# Vibration–rotation constants from the force field and their resonance-free sum

## 1. Premises and conventions

I want the rotational constant about a principal axis $b$ as a function of the vibrational quantum numbers $v=(v_1,v_2,\dots)$, in the form

$$B_v^b=B_b-\sum_r\alpha_r^b\left(v_r+\tfrac12\right). \tag{1}$$

Here $B_b$ is the equilibrium constant, and (1) fixes the sign of $\alpha_r^b$. I will derive the $\alpha_r^b$ from the masses, the geometry and the force field, and then sum them to get the ground-state constant $B_0^b$.

**Molecule.** Point nuclei of masses $m_i$ move on one smooth Born–Oppenheimer surface $V$, without electronic angular momentum or spin. They vibrate about one minimum, at which all harmonic frequencies are positive. I begin with a nonlinear molecule with distinct frequencies and distinct moments of inertia. The linear case follows in Section 8.

**Coordinates.** The body frame obeys the Eckart conditions and coincides at equilibrium with the principal axes, where the moments are $I_b$. The normal coordinates $Q_r$ are defined by

$$\mathbf x_i=\mathbf x_i^e+m_i^{-1/2}\sum_r\mathbf L_{ir}Q_r,\qquad \sum_i\mathbf L_{ir}\cdot\mathbf L_{is}=\delta_{rs}.$$

Indices $r,s,t$ label modes, and $b,\xi$ label axes. The derivatives of the inertia tensor and the Coriolis coefficients are

$$a_r^{b\xi}=\left(\frac{\partial I_{b\xi}}{\partial Q_r}\right)_e,\qquad \zeta_{rs}^b=\sum_i(\mathbf L_{ir}\times\mathbf L_{is})_b=-\zeta_{sr}^b .$$

**Units.** I divide energies by $hc$, so the harmonic frequencies $\omega_r$, the $B_b$ and the $\alpha_r^b$ are wavenumbers. Angular momenta are in units of $\hbar$. With $\gamma_r=4\pi^2c\,\omega_r/h$, the dimensionless coordinates and momenta are $q_r=\gamma_r^{1/2}Q_r$ and $p_r=P_r/(\hbar\gamma_r^{1/2})$, where $P_r$ is conjugate to $Q_r$. From these definitions,

$$B_b=\frac{h}{8\pi^2cI_b},\qquad \frac{1}{I_b\gamma_r}=\frac{2B_b}{\omega_r}. \tag{2}$$

The potential is

$$\frac{V}{hc}=\frac12\sum_r\omega_rq_r^2+\frac16\sum_{rst}\phi_{rst}\,q_rq_sq_t+\dots$$

The sums are unrestricted, so $\phi_{rst}$ is the third derivative of $V/hc$ and is symmetric in its indices.

**Hamiltonian.** I take as given Watson's form of the nuclear Hamiltonian in the Eckart frame,

$$H=\frac{\hbar^2}{2hc}\sum_{b\xi}(J_b-\Pi_b)\,\mu_{b\xi}\,(J_\xi-\Pi_\xi)+\frac12\sum_r\omega_rp_r^2+\frac{V+U}{hc}, \tag{3}$$

with $U=-(\hbar^2/8)\sum_b\mu_{bb}$. The components $J_b$ of the total angular momentum commute with all vibrational operators. The vibrational angular momentum is

$$\Pi_b=\frac1\hbar\sum_{rs}\zeta_{rs}^bQ_rP_s=\sum_{rs}\zeta_{rs}^b\sqrt{\frac{\omega_s}{\omega_r}}\;q_rp_s . \tag{4}$$

The tensor $\mu$ has Watson's factorised form, in which $\mathsf I_e$ is the equilibrium inertia tensor and $\mathsf a_r$ is the symmetric matrix with elements $a_r^{b\xi}$:

$$\mu=\mathsf K^{-1}\,\mathsf I_e\,\mathsf K^{-1},\qquad \mathsf K=\mathsf I_e+\frac12\sum_r\mathsf a_rQ_r . \tag{5}$$

## 2. Expanding and ordering the Hamiltonian

I put $\mathsf X=\tfrac12\mathsf I_e^{-1}\sum_r\mathsf a_rQ_r$, so that $\mathsf K=\mathsf I_e(1+\mathsf X)$. For displacements small enough that the eigenvalues of $\mathsf X$ lie inside the unit circle,

$$\mu=(1+\mathsf X)^{-2}\,\mathsf I_e^{-1}=(1-2\mathsf X+3\mathsf X^2-\dots)\,\mathsf I_e^{-1}.$$

A diagonal element is therefore

$$\mu_{bb}=\frac1{I_b}-\sum_s\frac{a_s^{bb}Q_s}{I_b^2}+\frac{3}{4I_b^2}\sum_{rs}\sum_\xi\frac{a_r^{b\xi}a_s^{b\xi}}{I_\xi}Q_rQ_s+\dots$$

I multiply by $\hbar^2/2hc=B_bI_b$, change to the $q_r$ and use (2). The coefficient of $J_b^2$ in (3) becomes $B_b+\sum_sC_s^bq_s+\sum_{rs}D_{rs}^bq_rq_s+\dots$, with

$$C_s^b=-4\pi\left(\frac ch\right)^{1/2}\frac{B_b^2\,a_s^{bb}}{\omega_s^{1/2}},\qquad D_{rs}^b=\frac{2B_b^2}{\sqrt{\omega_r\omega_s}}\sum_\xi\frac{3a_r^{b\xi}a_s^{b\xi}}{4I_\xi}. \tag{6}$$

To decide which terms belong together, I scale all masses by $\kappa^{-4}$ at fixed $V$ and fixed quantum numbers, and expand in small $\kappa$. Then $\omega\propto\kappa^2$, $B\propto\kappa^4$, and the vibrational amplitudes are proportional to $\kappa$. Relative to the harmonic Hamiltonian $H_0=\tfrac12\sum_r\omega_r(p_r^2+q_r^2)$, the terms I need have these orders:

| Term | Operator | Order |
|---|---|---|
| $H_3$ | $\frac16\sum_{rst}\phi_{rst}q_rq_sq_t$ | $\kappa$ |
| $H_R$ | $\sum_bB_bJ_b^2$ | $\kappa^2$ |
| $H_C$ | $-2\sum_bB_bJ_b\Pi_b$ | $\kappa^2$ |
| $H_1$ | $\sum_{b,s}C_s^b\,q_sJ_b^2$ | $\kappa^3$ |
| $H_2$ | $\sum_{b,rs}D_{rs}^b\,q_rq_sJ_b^2$ | $\kappa^4$ |

The remaining terms are of four kinds. Those free of $J$ start at $\kappa^2$, those linear in $J$ start at $\kappa^3$, and the higher terms in $J_b^2$ start at $\kappa^5$. The off-diagonal elements of $\mu$ give analogues of $H_1$ and $H_2$ that multiply $J_bJ_\xi+J_\xi J_b$ with $b\ne\xi$.

I eliminate the couplings between the eigenstates $|v\rangle$ of $H_0$ by Van Vleck perturbation theory. With $H'=H-H_0$ and harmonic energies $E_v$, the effective rotational Hamiltonian is

$$H_v=E_v+\langle v|H'|v\rangle+\sum_{v'\ne v}\frac{\langle v|H'|v'\rangle\langle v'|H'|v\rangle}{E_v-E_{v'}}+\dots \tag{7}$$

The brackets are vibrational integrals and remain operators in $J$. The premise of (7) is that every eliminated coupling is small compared with its energy gap. I define $B_v^b$ as the coefficient of $J_b^2$ in $H_v$ through order $\kappa^4$.

Now I list the products that can contribute to this coefficient.

- $H_R$ gives $B_b$. It has no elements between different vibrational states, so it drops out of the second-order sum. It also commutes with $H_0$ and with every term free of $J$, so the transformation that removes those terms leaves it unchanged. This disposes of the third-order product of $H_R$ with two factors $H_3$.
- $H_1$ is odd in $q_s$ and has no diagonal element. Neither has $H_C$, because each term of (4) changes two quantum numbers.
- Three contributions have order $\kappa^4$: $H_2$ in first order, the cross term of $H_1$ with $H_3$, and $H_C$ taken twice.

Every other product with two factors $J_b$ has order $\kappa^5$ or higher. The mixed terms $J_bJ_\xi+J_\xi J_b$ enter $H_v$ at order $\kappa^4$. Since the $B_b$ differ at order $\kappa^2$, these terms shift the principal values of the quadratic form at order $\kappa^8/\kappa^2=\kappa^6$, beyond the order I keep.

## 3. The inertial contribution

In a harmonic state $\langle q_rq_s\rangle=\delta_{rs}(v_r+\tfrac12)$. The diagonal element of $H_2$, with (6), therefore adds to $B_v^b$ the amount

$$\Delta B^b_{\rm in}=\sum_r\frac{2B_b^2}{\omega_r}\sum_\xi\frac{3(a_r^{b\xi})^2}{4I_\xi}\left(v_r+\tfrac12\right). \tag{8}$$

Each term is non-negative, so this contribution to $\alpha_r^b$ is negative or zero.

## 4. The anharmonic contribution

The operator $q_s$ in $H_1$ changes $v_s$ by one and leaves the other quantum numbers alone. The part of $H_3$ that connects the same two states is

$$\tfrac16\phi_{sss}q_s^3+\tfrac12\sum_{r\ne s}\phi_{rrs}\,q_r^2q_s .$$

I need the oscillator elements

$$\langle n+1|q|n\rangle=\left(\frac{n+1}{2}\right)^{1/2},\qquad \langle n+1|q^3|n\rangle=3\left(\frac{n+1}{2}\right)^{3/2}.$$

The intermediate state with $v_s-1$ has the denominator $+\omega_s$, and the one with $v_s+1$ has $-\omega_s$. The two orders of $H_1$ and $H_3$ in (7) give equal terms, hence a factor 2. The quantity that multiplies $C_s^bJ_b^2$ is

$$\bar q_s=\frac{2}{\omega_s}\left[\frac{\phi_{sss}}{2}\,\frac{v_s^2-(v_s+1)^2}{4}+\sum_{r\ne s}\frac{\phi_{rrs}}{2}\left(v_r+\tfrac12\right)\frac{v_s-(v_s+1)}{2}\right].$$

The first term in the bracket is $-\tfrac14\phi_{sss}(v_s+\tfrac12)$, which has the same form as each term of the sum. So

$$\bar q_s=-\frac{1}{2\omega_s}\sum_r\phi_{rrs}\left(v_r+\tfrac12\right), \tag{9}$$

now with $r=s$ included. This is the mean displacement of mode $s$ to first order in $H_3$. I can check it by requiring the mean force to vanish in a stationary state: $\omega_s\langle q_s\rangle+\tfrac12\sum_{rt}\phi_{rts}\langle q_rq_t\rangle=0$ gives (9) again.

Multiplying by $C_s^b$ and summing over $s$, I get

$$\Delta B^b_{\rm anh}=2\pi\left(\frac ch\right)^{1/2}B_b^2\sum_r\sum_s\frac{\phi_{rrs}\,a_s^{bb}}{\omega_s^{3/2}}\left(v_r+\tfrac12\right). \tag{10}$$

Reversing the sign of $Q_s$ reverses both $\phi_{rrs}$ and $a_s^{bb}$, so (10) does not depend on the phases chosen for the modes.

## 5. The Coriolis contribution

By the antisymmetry of $\zeta$, a pair of modes contributes to (4) the operator

$$\Pi_b^{(rs)}=\zeta_{rs}^b\left(\sqrt{\frac{\omega_s}{\omega_r}}\,q_rp_s-\sqrt{\frac{\omega_r}{\omega_s}}\,q_sp_r\right).$$

I introduce ladder operators by $q=(u+u^\dagger)/\sqrt2$ and $p=i(u^\dagger-u)/\sqrt2$. Collecting terms gives

$$\Pi_b^{(rs)}=\frac{i\zeta_{rs}^b}{2\sqrt{\omega_r\omega_s}}\left[(\omega_r+\omega_s)(u_ru_s^\dagger-u_r^\dagger u_s)+(\omega_s-\omega_r)(u_r^\dagger u_s^\dagger-u_ru_s)\right]. \tag{11}$$

The first part exchanges a quantum between the modes. The second creates or destroys one quantum in each. Different pairs reach different intermediate states, so their second-order terms add without interference. The elements of (11) are imaginary, so a product of two elements for different axes is real and symmetric in the axes; it belongs to the mixed terms of Section 2.

For one axis and one pair there are four intermediate states. I list their squared elements in units of $(\zeta_{rs}^b)^2/(4\omega_r\omega_s)$.

| Change of $(v_r,v_s)$ | Squared element | $E_v-E_{v'}$ |
|---|---|---|
| $(-1,+1)$ | $(\omega_r+\omega_s)^2\,v_r(v_s+1)$ | $\omega_r-\omega_s$ |
| $(+1,-1)$ | $(\omega_r+\omega_s)^2\,(v_r+1)v_s$ | $\omega_s-\omega_r$ |
| $(-1,-1)$ | $(\omega_r-\omega_s)^2\,v_rv_s$ | $\omega_r+\omega_s$ |
| $(+1,+1)$ | $(\omega_r-\omega_s)^2\,(v_r+1)(v_s+1)$ | $-(\omega_r+\omega_s)$ |

The products $v_rv_s$ cancel between the first two rows and between the last two. With the factor $4B_b^2$ from $H_C$, the pair adds to $B_v^b$

$$\Delta B^b_{rs}=\frac{B_b^2(\zeta_{rs}^b)^2}{\omega_r\omega_s}\left[\frac{(\omega_r+\omega_s)^2}{\omega_r-\omega_s}(v_r-v_s)-\frac{(\omega_r-\omega_s)^2}{\omega_r+\omega_s}(v_r+v_s+1)\right]. \tag{12}$$

Here $v_r-v_s$ is the difference of $v_r+\tfrac12$ and $v_s+\tfrac12$, and $v_r+v_s+1$ is their sum. So (12) has the form (1), with no constant left over. The coefficient of $v_r+\tfrac12$ is

$$\frac{B_b^2(\zeta_{rs}^b)^2}{\omega_r\omega_s}\,\frac{(\omega_r+\omega_s)^3-(\omega_r-\omega_s)^3}{\omega_r^2-\omega_s^2}=\frac{2B_b^2}{\omega_r}(\zeta_{rs}^b)^2\,\frac{3\omega_r^2+\omega_s^2}{\omega_r^2-\omega_s^2}, \tag{13}$$

because the difference of the cubes is $2\omega_s(3\omega_r^2+\omega_s^2)$. The coefficient of $v_s+\tfrac12$ follows by interchanging $r$ and $s$.

## 6. The constants and their sum

Adding (8), (10) and (13) and comparing with (1), I obtain

$$\boxed{-\alpha_r^b=\frac{2B_b^2}{\omega_r}\left[\sum_\xi\frac{3(a_r^{b\xi})^2}{4I_\xi}+\sum_{s\ne r}(\zeta_{rs}^b)^2\frac{3\omega_r^2+\omega_s^2}{\omega_r^2-\omega_s^2}+\pi\left(\frac ch\right)^{1/2}\sum_s\phi_{rrs}\,a_s^{bb}\frac{\omega_r}{\omega_s^{3/2}}\right]} \tag{14}$$

The first two terms are fixed by the masses, the geometry and the harmonic force field. The third needs the cubic constants with a repeated index.

No Fermi denominator such as $\omega_s-2\omega_r$ appears in (14). If two states are close for this reason, I keep their $H_3$ coupling as an off-diagonal element and omit it from the sum in (7). Neither $H_1$ nor $H_C$ connects such states, so (14) still gives the diagonal rotational constants of the coupled block.

The Coriolis term has a pole at $\omega_r=\omega_s$. It comes from the exchange part of (11). For the two fundamentals, with $J_b$ of size $j$, the premise of (7) reads

$$B_b\,|\zeta_{rs}^b|\,j\,\frac{\omega_r+\omega_s}{\sqrt{\omega_r\omega_s}}\ll|\omega_r-\omega_s|. \tag{15}$$

The ground state needs the sum $B_0^b-B_b=-\tfrac12\sum_r\alpha_r^b$. Each pair occurs twice in $-\sum_r\alpha_r^b$, once through $\alpha_r^b$ and once through $\alpha_s^b$. Over a common denominator the two terms give

$$2B_b^2(\zeta_{rs}^b)^2\,\frac{\omega_s(3\omega_r^2+\omega_s^2)-\omega_r(3\omega_s^2+\omega_r^2)}{\omega_r\omega_s(\omega_r-\omega_s)(\omega_r+\omega_s)}.$$

The numerator is $-(\omega_r-\omega_s)^3$. It cancels the vanishing factor of the denominator, and the pair contributes to $-\sum_r\alpha_r^b$

$$-2B_b^2(\zeta_{rs}^b)^2\,\frac{(\omega_r-\omega_s)^2}{\omega_r\omega_s(\omega_r+\omega_s)}. \tag{16}$$

Half of this enters $B_0^b-B_b$, so that

$$\boxed{B_0^b-B_b=B_b^2\left[\sum_{r,\xi}\frac{3(a_r^{b\xi})^2}{4I_\xi\,\omega_r}-\sum_{r<s}\frac{(\zeta_{rs}^b)^2(\omega_r-\omega_s)^2}{\omega_r\omega_s(\omega_r+\omega_s)}+\pi\left(\frac ch\right)^{1/2}\sum_{r,s}\frac{\phi_{rrs}\,a_s^{bb}}{\omega_s^{3/2}}\right]} \tag{17}$$

No denominator in (17) contains a difference of frequencies. Each Coriolis term is negative or zero, and it vanishes quadratically as the two frequencies meet. Its magnitude is at most $B_b^2(\zeta_{rs}^b)^2/\min(\omega_r,\omega_s)$, because $|\omega_r-\omega_s|$ is less than the larger frequency and $\omega_r+\omega_s$ is greater.

Equation (12) shows the reason. The pole multiplies $v_r-v_s$, which is zero in the ground state: the exchange operators annihilate a state that has no quantum to exchange. Setting $v=0$ in (8), (10) and (12) thus gives (17) directly, without condition (15). It also follows that if I keep a resonant exchange coupling in a block, and remove its term from both $\alpha_r^b$ and $\alpha_s^b$, the sum is unchanged.

## 7. A check that passes through the resonance

I can follow the cancellation without expanding in the Coriolis coupling. I take one pair and one axis, replace $J_b$ by a number $j$, and put $G=2B_b\zeta_{rs}^bj$. In the variables $\chi=q/\sqrt\omega$ and $\eta=\sqrt\omega\,p$, the operator $H_0+H_C$ for the pair is

$$\tfrac12\left(\eta_r^2+\eta_s^2+\omega_r^2\chi_r^2+\omega_s^2\chi_s^2\right)-G(\chi_r\eta_s-\chi_s\eta_r).$$

Completing the squares in $\eta_r$ and $\eta_s$ shows that this form is positive definite for $|G|<\min(\omega_r,\omega_s)$. It then describes two independent oscillators. Hamilton's equations, after elimination of the momenta, are

$$\ddot\chi_r=-(\omega_r^2-G^2)\chi_r+2G\dot\chi_s,\qquad \ddot\chi_s=-(\omega_s^2-G^2)\chi_s-2G\dot\chi_r .$$

The two frequencies $\Omega_\pm$ therefore solve

$$\Omega^4-(\omega_r^2+\omega_s^2+2G^2)\,\Omega^2+(\omega_r^2-G^2)(\omega_s^2-G^2)=0. \tag{18}$$

The coefficients of (18) give $\Omega_+^2+\Omega_-^2$ and $\Omega_+^2\Omega_-^2$, and from these the zero-point energy follows:

$$\frac{\Omega_++\Omega_-}{2}=\frac12\left[\omega_r^2+\omega_s^2+2G^2+2\sqrt{(\omega_r^2-G^2)(\omega_s^2-G^2)}\right]^{1/2}.$$

This is analytic in $G^2$ near zero for any positive frequencies, equal ones included. Its expansion is

$$\frac{\omega_r+\omega_s}{2}-\frac{G^2(\omega_r-\omega_s)^2}{4\,\omega_r\omega_s(\omega_r+\omega_s)}+O(G^4),$$

and with $G^2=4B_b^2(\zeta_{rs}^b)^2j^2$ the coefficient of $j^2$ is the Coriolis term of (17). At $\omega_r=\omega_s=\omega$, equation (18) gives $\Omega_\pm=\omega\pm|G|$. The fundamentals then split linearly in $|j|$, which no term in $j^2$ can represent, while their sum stays constant.

## 8. The linear symmetric triatomic molecule

I take the chain O–C–O along $z$, with end masses $m$, central mass $m_C$, total mass $M=2m+m_C$ and bond length $R$. Its moment of inertia is $I=2mR^2$, and I write $B_e$ for its equilibrium rotational constant.

For a linear molecule I take Watson's linear Hamiltonian as the premise. It is (3) without $U$, with the axis sums in (3) and (5) restricted to $x$ and $y$, acting on states with $J_z=\Pi_z=l$. Sections 3 to 5 then carry over with $b,\xi\in\{x,y\}$.

**Modes.** Symmetry and the Eckart conditions fix the vectors $\mathbf L_{ir}$. In the atom order O, C, O, the symmetric stretch $Q_1$ has the components $(-1,0,1)/\sqrt2$ along $z$. The bends $Q_{2x}$, $Q_{2y}$ and the antisymmetric stretch $Q_3$ share the unit vector

$$\left(\sqrt{\frac{m_C}{2M}},\;-\sqrt{\frac{2m}{M}},\;\sqrt{\frac{m_C}{2M}}\right),$$

directed along $x$, $y$ and $z$ respectively. The cross products give $\zeta_{2y,3}^x=\zeta_{3,2x}^y=1$. No other pair is coupled about $x$ or $y$, since the two patterns are orthogonal. The degenerate bends are coupled to each other about $z$, an axis absent from the sums, so they produce no zero denominator.

Inserting the displacements into the inertia tensor gives

$$I_{xx}=(\sqrt I+Q_1)^2+Q_{2y}^2+Q_3^2,$$

the same for $I_{yy}$ with $Q_{2x}$ in place of $Q_{2y}$, and $I_{xy}=-Q_{2x}Q_{2y}$. Hence $a_1^{xx}=a_1^{yy}=2\sqrt I$, and the other derivatives in the $x,y$ block vanish. The inertial term in the bracket of (14) equals 3 for mode 1 and zero for the other modes. By (2), the anharmonic part of $-\alpha_r$ reduces to

$$2\pi\left(\frac ch\right)^{1/2}\frac{2\sqrt I\,B_e^2}{\omega_1^{3/2}}\,\phi_{rr1}=\Lambda\,\phi_{rr1},\qquad \Lambda=\sqrt2\left(\frac{B_e}{\omega_1}\right)^{3/2}.$$

**The degenerate bend.** Within a level of given $v_2=v_{2x}+v_{2y}$, I split the rotational terms as

$$B_v^xJ_x^2+B_v^yJ_y^2=\tfrac12(B_v^x+B_v^y)(J_x^2+J_y^2)+\tfrac12(B_v^x-B_v^y)(J_x^2-J_y^2).$$

Here $J_x^2+J_y^2=J(J+1)-l^2$. The operators $J_x^2-J_y^2$ and $J_xJ_y+J_yJ_x$ change $l$ by two, and the commutator of $J_x$ and $J_y$ is proportional to $l$ and independent of $J$. I define $B_v$ as the coefficient of $J(J+1)$ in the elements diagonal in $l$, which is therefore $\tfrac12(B_v^x+B_v^y)$. Axial symmetry gives $\alpha_{2x}^y=\alpha_{2y}^x$ and $\alpha_{2y}^y=\alpha_{2x}^x$, so

$$B_v=B_e-\alpha_1\left(v_1+\tfrac12\right)-\alpha_2(v_2+1)-\alpha_3\left(v_3+\tfrac12\right),\qquad \alpha_2=\tfrac12\left(\alpha_{2x}^x+\alpha_{2y}^x\right).$$

About $x$, the component $2y$ has a Coriolis partner and $2x$ has none, so the average halves the Coriolis term of the bend. Equation (14) becomes

$$\begin{aligned}\alpha_1&=-\frac{6B_e^2}{\omega_1}-\Lambda\phi_{111},\\ \alpha_2&=\frac{B_e^2}{\omega_2}\,\frac{3\omega_2^2+\omega_3^2}{\omega_3^2-\omega_2^2}-\Lambda\phi_{221},\\ \alpha_3&=-\frac{2B_e^2}{\omega_3}\,\frac{3\omega_3^2+\omega_2^2}{\omega_3^2-\omega_2^2}-\Lambda\phi_{331}.\end{aligned} \tag{19}$$

The bend counts twice in $B_0-B_e=-\tfrac12(\alpha_1+2\alpha_2+\alpha_3)$. This restores the weight needed for the cancellation (16):

$$B_0-B_e=\frac{3B_e^2}{\omega_1}-\frac{B_e^2(\omega_3-\omega_2)^2}{\omega_2\omega_3(\omega_2+\omega_3)}+\frac\Lambda2\left(\phi_{111}+2\phi_{221}+\phi_{331}\right). \tag{20}$$

**Force field.** I define a model potential in the bond extensions $\delta_\pm$ and the angle $\theta$ of departure from linearity:

$$\begin{aligned}V={}&\tfrac12f(\delta_+^2+\delta_-^2)+f'\delta_+\delta_-+\tfrac12f_\theta\theta^2\\&+\tfrac16g(\delta_+^3+\delta_-^3)+\tfrac12g'\delta_+\delta_-(\delta_++\delta_-)+\tfrac12g_\theta(\delta_++\delta_-)\theta^2 .\end{aligned} \tag{21}$$

Let $\nu=2mm_C/M$. Relative to the central atom, the end atoms move outward by $S=Q_1/\sqrt{2m}$, together along $z$ by $A=Q_3/\sqrt\nu$, and together sideways by $\rho=(Q_{2x}^2+Q_{2y}^2)^{1/2}/\sqrt\nu$. Through second order in these displacements,

$$\delta_\pm=\sqrt{(R+S\pm A)^2+\rho^2}-R\simeq S\pm A+\frac{\rho^2}{2R},$$

$$\theta=\arctan\frac{\rho}{R+S+A}+\arctan\frac{\rho}{R+S-A}\simeq\frac{2\rho}{R}\left(1-\frac SR\right).$$

Substituting in (21) and keeping terms through third order, I find

$$V=(f+f')S^2+(f-f')A^2+\frac{2f_\theta}{R^2}\rho^2+\left(\frac g3+g'\right)S^3+(g-g')SA^2+kS\rho^2,$$

$$k=\frac{f+f'}{R}-\frac{4f_\theta}{R^3}+\frac{4g_\theta}{R^2}.$$

The quadratic terms give the frequencies,

$$(2\pi c\,\omega_1)^2=\frac{f+f'}{m},\qquad (2\pi c\,\omega_2)^2=\frac{4f_\theta}{\nu R^2},\qquad (2\pi c\,\omega_3)^2=\frac{2(f-f')}{\nu}.$$

The lengths $\sigma_1=(2m\gamma_1)^{-1/2}$ and $\sigma_{2,3}=(\nu\gamma_{2,3})^{-1/2}$ convert the $q_r$ into $S$, $\rho$ and $A$. Differentiating the cubic terms three times gives

$$\phi_{111}=\frac{(2g+6g')\,\sigma_1^3}{hc},\qquad \phi_{221}=\frac{2k\,\sigma_1\sigma_2^2}{hc},\qquad \phi_{331}=\frac{2(g-g')\,\sigma_1\sigma_3^2}{hc}.$$

## 9. Numerical illustration: a model of CO₂

I use the masses $m$ = 15.995 amu and $m_C$ = 12 amu. The bond length and force constants are assumed round parameters, so the results belong to this model of CO₂:

- bond length: $R$ = 1.16 Å;
- quadratic constants: $f$ = 100 eV/Å², $f'$ = 8 eV/Å², $f_\theta$ = 5 eV;
- cubic constants: $g$ = −700 eV/Å³, $g'$ = −25 eV/Å³, $g_\theta$ = −7.5 eV/Å.

Angles are in radians. These inputs give $B_e$ = 0.3916 cm⁻¹, $\Lambda$ = 6.95 × 10⁻⁶ and $k$ = 58.0 eV/Å³. The table shows the three contributions to each $\alpha_r$ in (19), with all entries in cm⁻¹.

| $r$ | $\omega_r$ | $\phi_{rr1}$ | Inertial | Coriolis | Anharmonic | $\alpha_r$ |
|---|---|---|---|---|---|---|
| 1 | 1355 | −271 | −6.79 × 10⁻⁴ | 0 | 0.00188 | 0.00121 |
| 2 | 680.6 | 148 | 0 | 3.05 × 10⁻⁴ | −0.00103 | −7.25 × 10⁻⁴ |
| 3 | 2395 | −490 | 0 | −4.29 × 10⁻⁴ | 0.00340 | 0.00298 |

In each row the anharmonic part is the larger one and fixes the sign. Exciting either stretch lowers $B_v$, and exciting the bend raises it. The bend behaves this way because the positive term $(f+f')/R$ dominates $k$. By (9), bending then makes $\bar q_1$ more negative and draws the end atoms inward along the axis.

For the pair of modes 2 and 3, the left side of (15) divided by the right side is 5.5 × 10⁻⁴ times $j$. The states $(v_1,v_2,v_3)=(1,0,0)$ and $(0,2,0)$ with $l=0$ are 6.1 cm⁻¹ apart. They are coupled by $\tfrac12\phi_{221}q_1(q_{2x}^2+q_{2y}^2)$, whose element has the magnitude $|\phi_{221}|/(2\sqrt2)$ = 52.4 cm⁻¹. This exceeds the gap, so for these two states the tabulated constants give the diagonal elements of a Fermi block, as in Section 6.

As a check on (19), I set $J_x=j$ and $J_y=0$ and find the small vibrations of the rotating model from the unexpanded potential (21). The molecule stretches to the minimum of $V+\hbar^2j^2/[4m(R+S)^2]$. The curvatures there give the frequencies of modes 1 and $2x$. Equation (18), with $G=2B_ejR^2/(R+S)^2$ and the curvatures at the same point, gives those of the pair $2y$ and 3. By (1), each frequency shift divided by $j^2$ tends to $-\alpha_r^x$ for small $j$. At $S$ = 1.0 × 10⁻⁶ Å, with the two bends averaged, this route gives $\alpha_1$ = 0.00121 cm⁻¹, $\alpha_2$ = −7.25 × 10⁻⁴ cm⁻¹ and $\alpha_3$ = 0.00298 cm⁻¹, in agreement with the table.

The Coriolis parts of $2\alpha_2$ and $\alpha_3$ add up to 1.80 × 10⁻⁴ cm⁻¹. If I raise $f_\theta$ until $\omega_2/\omega_3$ = 0.99, they grow to 0.0256 cm⁻¹ and −0.0256 cm⁻¹, while their sum falls to 6.50 × 10⁻⁹ cm⁻¹, as (16) requires.

Compared with their sum, the Coriolis parts of $2\alpha_2$ and $\alpha_3$ behave in the opposite way near the resonance: both grow in magnitude as $1/(\omega_3-\omega_2)$, while the sum falls as $(\omega_3-\omega_2)^2$. I plot all three against $\omega_2/\omega_3$ on a logarithmic scale, with the sign of the negative part of $\alpha_3$ reversed, varying $f_\theta$ at fixed $B_e$ = 0.3916 cm⁻¹ and $\omega_3$ = 2395 cm⁻¹. The vertical line marks the original model, $\omega_2/\omega_3$ = 0.284, where the two parts already cancel to a large extent.

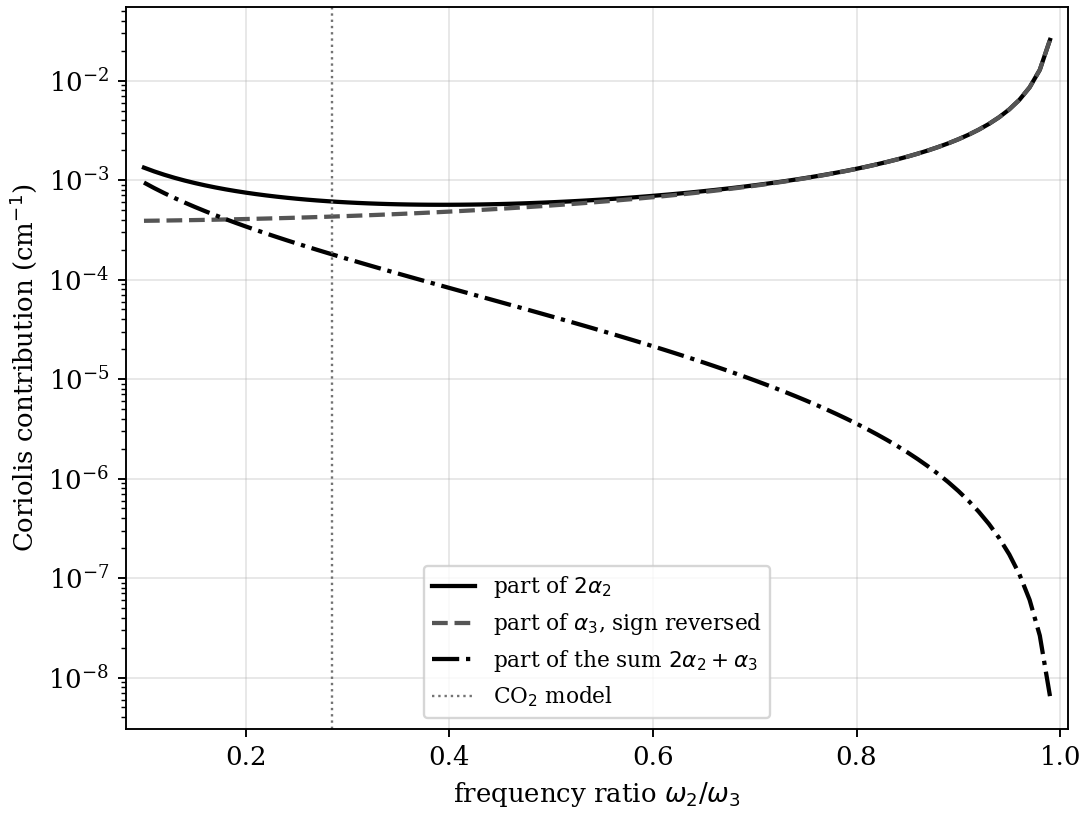

With the original parameters, the inertial, Coriolis and anharmonic terms of (20) are 3.40 × 10⁻⁴, −8.99 × 10⁻⁵ and −0.00162 cm⁻¹. Their total equals $-\tfrac12(\alpha_1+2\alpha_2+\alpha_3)$ from the table and gives $B_0-B_e$ = −0.00137 cm⁻¹, so the model has $B_0$ = 0.3903 cm⁻¹.